The refractive index of a material is found by bending light, its static dielectric constant by filling a capacitor. Both also leave their mark on an electron that never enters the material. The levels below belong to a model semiconductor film, 76 Å thick with dielectric constant $\varepsilon = 11.8$, holding one donor at its centre. The film lies inside a medium that polarises less easily, so each charge in the film acquires image charges of its own sign. From the heights of the bars we can work out how much of the medium's static dielectric constant comes from its atoms moving, rather than from its electrons.

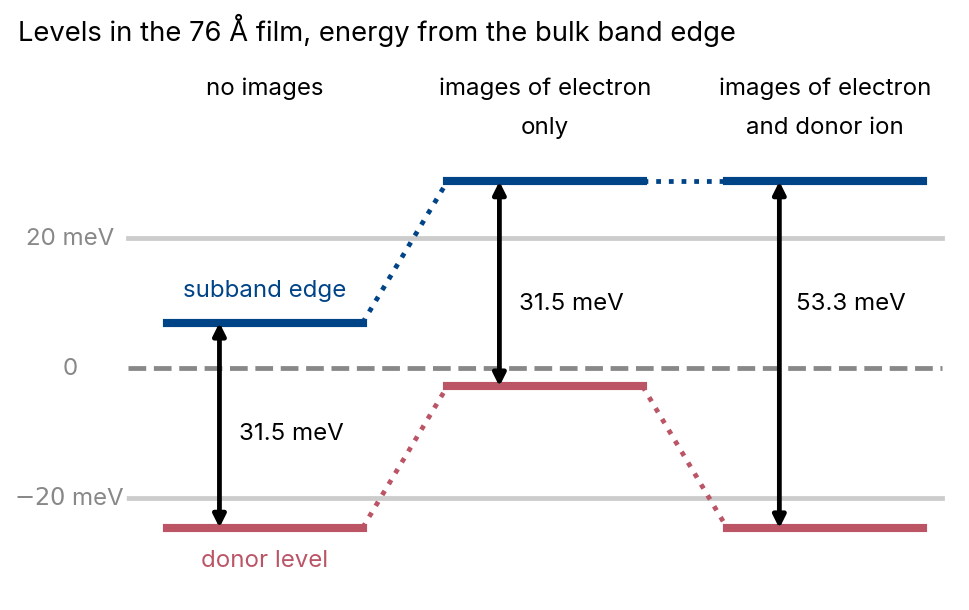

**The blue step.** Against the grey lines, the subband edge lies at about 7 meV on the left and 29 meV in the middle. With ±1 meV on each reading, the rise is $22 \pm 1.4$ meV. This is the electron being repelled by its own images.

The natural unit for such energies is

$$U=\frac{e^2}{4\pi\varepsilon_0\,\varepsilon t}=\frac{14.4\ \text{eV Å}}{11.8\times 76\ \text{Å}}\approx 16.1\ \text{meV},$$

where $t$ is the film thickness. For a charge at the centre, summing all the images gives a self-energy $S=U\ln\frac{\varepsilon+\varepsilon_2}{2\varepsilon_2}$, with $\varepsilon_2$ the dielectric constant outside. Solved for the medium,

$$\varepsilon_2=\frac{\varepsilon}{2e^{S/U}-1}.$$

The electron is spread across the film and partly nearer the walls, which makes its shift 1.13 times the central value. Hence $S/U = 22/(1.13\times16.1)\approx1.21$ and $\varepsilon_2\approx 2.1\pm0.2$.

The model lets only the medium's electrons follow the moving charge, so this is the optical constant. Its square root is a refractive index, $n\approx1.44\pm0.07$, obtained without any light.

**The red step.** From left to middle, the donor level rides up with the edge, and the binding energy (the arrow) keeps its length. From middle to right, the images of the donor ion are added. They are positive, attract the electron and pull the red bar down. The size of this drop needs no new number: compare the heights of the two outer red bars, and you will see why 22 meV can be used again.

The same energy now means something else, for two reasons:

- An electron's own images move with it, which puts a factor ½ into its self-energy. The ion's images belong to another charge, so the factor is missing and the drop is close to $2S$. The finite size of the orbit reduces this to 0.94 of its value.
- The ion stands still, so the atoms of the medium have time to shift as well. The constant that enters is the static one.

So $S/U = 22/(2\times0.94\times16.1)\approx0.73$, and the same formula returns $\varepsilon_2\approx3.8\pm0.2$.

**The difference.** Electrons alone give 2.1, electrons and atoms together 3.8. The moving atoms therefore contribute about 1.7.

Its uncertainty is smaller than that of either constant. If the 22 meV was read too high, both constants come out too low, by nearly the same amount: 23.4 meV would give 1.9 and 3.5, still about 1.6 to 1.7 apart. What remains is mostly the comparison of the red bars, good to perhaps 0.5 meV, which adds 0.1. The reading thus gives

$$\varepsilon_{\text{static}}-\varepsilon_{\text{optical}}\approx1.7\pm0.1.$$

With measured levels, the error would be larger. The factors 1.13 and 0.94 come from the full calculation for this film, and its simple donor wavefunction understates the binding.

The estimate also explains the position of the last red bar. Its return is no conservation law: one optical self-energy happens to match one doubled, static attraction. Put the film in a medium whose atoms contribute nothing, with the optical constant still 2.1, and the blue bars stay where they are while the right-hand red bar sinks well below the left-hand one.

Timing: a run of the calculation behind this took 0.28 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
